## Problem: silicon capture on three InP (001) wafers

I grow InP by step flow on three vicinal (001) wafers in one run and want the silicon concentration in each layer. The miscuts are 0.05° (wafer A), 0.2° (wafer B) and 2° (wafer C).

**Given for the run, the same on all wafers**

- Silicon flux: $F$ = 4 × 10⁹ cm⁻² s⁻¹. This counts silicon atoms that adsorb, per unit terrace area and time.
- Growth rate along [001]: $G$ = 0.5 nm/s.
- Uncertainty of the miscut of wafer B: ±0.02°.

**Assumed parameters of the model**

- Step height: $b$ = 0.3 nm.
- Surface diffusion length of silicon: $s$ = 40 nm.
- Mean residence time of a silicon adatom before it desorbs: $\tau$ = 0.01 s.

**Wanted**

1. The silicon concentration $C$ in each layer.
2. The miscut at which $C$ reaches half of its saturation value.
3. The relative uncertainty of $C$ on wafer B that comes from its miscut.
4. The change in captured silicon when the motion of the steps is kept in the diffusion equation.

## Premises and conventions

I take straight, parallel, equally spaced steps. The terrace width, measured along (001), is

$$W=\frac{b}{\tan\theta}.$$

Silicon adatoms diffuse across the terrace with coefficient $D$, and $s=\sqrt{D\tau}$. An adatom either desorbs or reaches a step. The steps absorb perfectly from both sides: the adatom density $n$ is zero at each step, and a captured atom stays in the crystal. Terraces do not nucleate islands, so the layer grows by step motion alone. $C$ counts silicon atoms per volume of crystal, whatever their charge state.

Both $F$ and $G$ refer to the (001) terrace. If I referred them to the macroscopic wafer plane instead, each would gain a factor $\cos\theta$, and the ratio $F/G$ would stay the same.

## Derivation

**Adatom profile.** I put $x=0$ at the middle of a terrace. For slow steps I drop the term due to step motion, which part 4 restores. The steady balance is then

$$D\,\frac{d^2n}{dx^2}-\frac{n}{\tau}+F=0,\qquad n(\pm W/2)=0.$$

A constant density $F\tau$ balances adsorption against desorption. To it I add the even solution of the homogeneous equation and fix its amplitude at the steps:

$$n(x)=F\tau\left[1-\frac{\cosh(x/s)}{\cosh(W/2s)}\right].$$

**Capture per step.** A terrace delivers $-D\,n'(W/2)$ to its right-hand step and $D\,n'(-W/2)$ to its left-hand step, per unit step length. By symmetry the two are equal. Each step borders two terraces and takes one such current from each, so its total capture rate per unit length is

$$J=\frac{2DF\tau}{s}\tanh\frac{W}{2s}=2Fs\tanh\frac{W}{2s}.$$

**Concentration.** A step with speed $v$ covers one terrace width in the time $W/v$ and raises the surface by $b$. Hence $G=bv/W$, or $v=GW/b$. In unit time, a unit length of step adds the crystal volume $bv=GW$. Dividing the captured atoms by this volume gives

$$C=\frac{J}{GW}=\frac{F}{G}\,\frac{2s}{W}\tanh\frac{W}{2s}.$$

With $u=W/(2s)=b/(2s\tan\theta)$ this becomes

$$C=\frac{F}{G}\,\eta(u),\qquad \eta(u)=\frac{\tanh u}{u}.$$

Here $\eta=J/(FW)$ is the fraction of adsorbed silicon that the steps capture. The remaining fraction $1-\eta$ desorbs.

**Limits.** For $u\gg1$, $\tanh u\to1$ and

$$C\to\frac{F}{G}\,\frac{2s}{b}\tan\theta .$$

For $u\ll1$, $\eta\to1$ and $C\to F/G$. Capture therefore starts in proportion to $\tan\theta$ and saturates once the terraces are much narrower than $2s$.

## Part 1: concentrations

The saturation value is

$F/G$ = (4 × 10⁹ cm⁻² s⁻¹)/(5.00 × 10⁻⁸ cm/s) = 8.00 × 10¹⁶ cm⁻³.

For wafer B the terrace width is

$W$ = (0.3 nm)/tan(0.2°) = 85.9 nm,

and the dimensionless half-width is

$u$ = (85.9 nm)/(2 × 40 nm) = 1.07.

The captured fraction is $\eta=\tanh u/u$ = 0.736, which gives

$C$ = 0.736 × 8.00 × 10¹⁶ cm⁻³ = 5.89 × 10¹⁶ cm⁻³.

The same steps for all three wafers give:

| Wafer | Miscut (°) | $W$ (nm) | $u$ | $\eta$ | $C$ (cm⁻³) |
|---|---|---|---|---|---|
| A | 0.05 | 344 | 4.30 | 0.233 | 1.86 × 10¹⁶ |
| B | 0.2 | 85.9 | 1.07 | 0.736 | 5.89 × 10¹⁶ |
| C | 2 | 8.59 | 0.107 | 0.996 | 7.97 × 10¹⁶ |

I check wafer B by counting atoms at one step. The capture rate per unit step length is

$J=2Fs\tanh u$ = 2.53 × 10⁴ cm⁻¹ s⁻¹.

The step speed is

$v=GW/b$ = (0.5 nm/s)(85.9 nm)/(0.3 nm) = 143 nm/s,

so the crystal volume added per unit step length and time is

$bv$ = 4.30 × 10⁻¹³ cm²/s.

The quotient $J/(bv)$ = 5.89 × 10¹⁶ cm⁻³ agrees with the table.

The limits show where the outer wafers lie. On wafer A the linear law exceeds the full formula by the factor $1/\tanh u$, an excess of 0.037 %. On wafer C the concentration lies 0.38 % below $F/G$. Wafer A is thus in the linear range of the model, and wafer C is close to saturation.

## Part 2: miscut for half saturation

I need $\eta(u)=1/2$, that is

$$\tanh u=\frac{u}{2},\qquad u>0.$$

To see that there is one positive root, I differentiate:

$$\frac{d\ln\eta}{d\ln u}=\frac{u}{\sinh u\cosh u}-1=\frac{2u}{\sinh 2u}-1<0,$$

because $\sinh y>y$ for $y>0$. So $\eta$ falls steadily from 1 at $u\to0$ to 0 at $u\to\infty$ and passes through one half once. The numerical root is $u_{1/2}$ = 1.915.

The corresponding terrace width is

$W_{1/2}=2su_{1/2}$ = 2 × 40 nm × 1.915 = 153 nm,

and the miscut follows from

$$\theta_{1/2}=\arctan\frac{b}{2s\,u_{1/2}}.$$

This gives $\theta_{1/2}$ = 0.112°. Neither $F$ nor $G$ enters the angle. It depends on the ratio $b/s$ alone, and a longer diffusion length moves it to a smaller miscut.

The silicon concentration $C$ from the slow-step formula is plotted against the miscut, together with the smaller of its two limits, for $F$ = 4 × 10⁹ cm⁻² s⁻¹, $G$ = 0.5 nm/s, $b$ = 0.3 nm and $s$ = 40 nm. The full curve follows the linear law at small miscuts and levels off at $F/G$ at large ones. Wafers A and C lie close to these limits, while wafer B sits in the bend, where the full formula falls clearly below both.

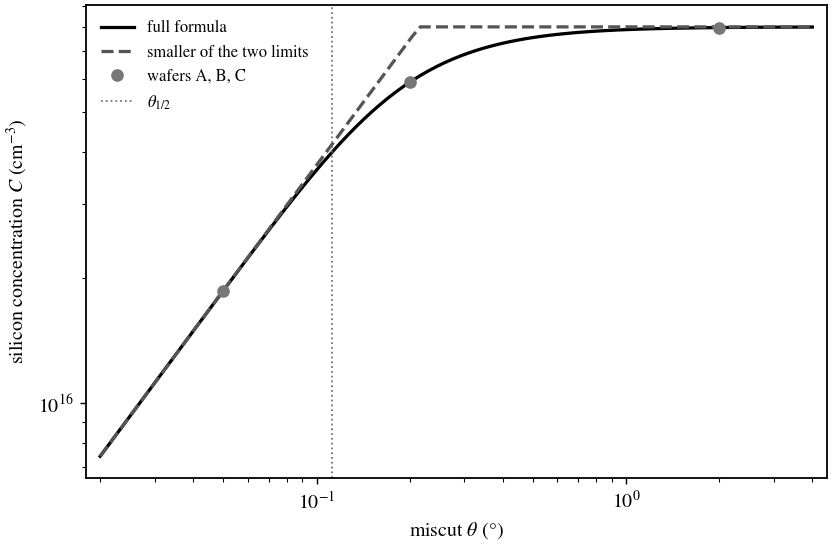

## Part 3: uncertainty on wafer B

At fixed $F$, $G$, $s$ and $b$, the relation $u\propto1/\tan\theta$ gives $d\ln u=-d\ln\tan\theta$. The derivative from part 2 then yields the local exponent

$$m=\frac{d\ln C}{d\ln\tan\theta}=1-\frac{2u}{\sinh 2u}.$$

It tends to 1 for wide terraces and to 0 for narrow ones, in agreement with the two limits. On wafer B, $m$ = 0.492.

To turn an angular uncertainty into a relative one, I use

$$d\ln\tan\theta=\frac{d\theta}{\sin\theta\cos\theta}=\frac{2\,d\theta}{\sin2\theta},$$

with $d\theta$ in radians. To first order,

$$\frac{\Delta C}{C}=m\,\frac{2\,\Delta\theta}{\sin2\theta}.$$

With $\Delta\theta$ = 0.02° = 3.49 × 10⁻⁴ rad, the relative uncertainty is ±4.92 %, or ±2.90 × 10¹⁵ cm⁻³.

As a check, I evaluate the full formula at both ends of the interval. It gives 5.57 × 10¹⁶ cm⁻³ at 0.18° and 6.16 × 10¹⁶ cm⁻³ at 0.22°. Half of this spread, divided by $C$ on wafer B, is 4.94 %.

## Part 4: moving steps

I now go to the frame that moves with the steps at speed $v$ in the $+x$ direction, and put the two steps of a terrace at $x=0$ and $x=W$. The steady balance becomes

$$D\,n''+v\,n'-\frac{n}{\tau}+F=0,\qquad n(0)=n(W)=0.$$

With

$$p=\frac{v}{2D},\qquad q=\sqrt{p^2+\frac{1}{s^2}},$$

the homogeneous solutions are $e^{-px}\sinh qx$ and $e^{-px}\sinh q(W-x)$. The boundary values fix their amplitudes:

$$n(x)=F\tau\left[1-e^{-px}\,\frac{\sinh q(W-x)+e^{pW}\sinh qx}{\sinh qW}\right].$$

Since $n=0$ at the steps, the term $vn$ carries no atoms across them. The capture rate per unit length of step is therefore

$$J_v=D\,[n'(0)-n'(W)]=2Fs^2q\,\frac{\cosh qW-\cosh pW}{\sinh qW}.$$

For $p=0$ this returns $2Fs\tanh(W/2s)$. The expression is even in $p$, so the correction starts at second order in $v$.

The diffusion coefficient that belongs to the assumed $s$ and $\tau$ is

$D=s^2/\tau$ = (40 nm)²/(0.01 s) = 1.60 × 10⁻⁹ cm²/s.

Because $v=GW/b$, the steps move fastest on wafer A, which has the widest terraces:

$v$ = (0.5 nm/s)(344 nm)/(0.3 nm) = 573 nm/s.

This gives $ps=vs/(2D)$ = 0.0716. Step motion raises the capture on wafer A by 0.25 %. The size of the change is smaller still on wafers B and C. Since $C=J_v/(GW)$ at the same $G$ and $W$, the concentrations change by the same percentages.

## Result

For the stated flux and growth rate and the assumed $b$ and $s$, the slow-step formula gives

- wafer A: $C$ = 1.86 × 10¹⁶ cm⁻³,
- wafer B: $C$ = 5.89 × 10¹⁶ cm⁻³, with ±4.9 % from the miscut,
- wafer C: $C$ = 7.97 × 10¹⁶ cm⁻³.

Half saturation falls at a miscut of 0.112°. These are values of the model with perfectly absorbing, equally spaced steps.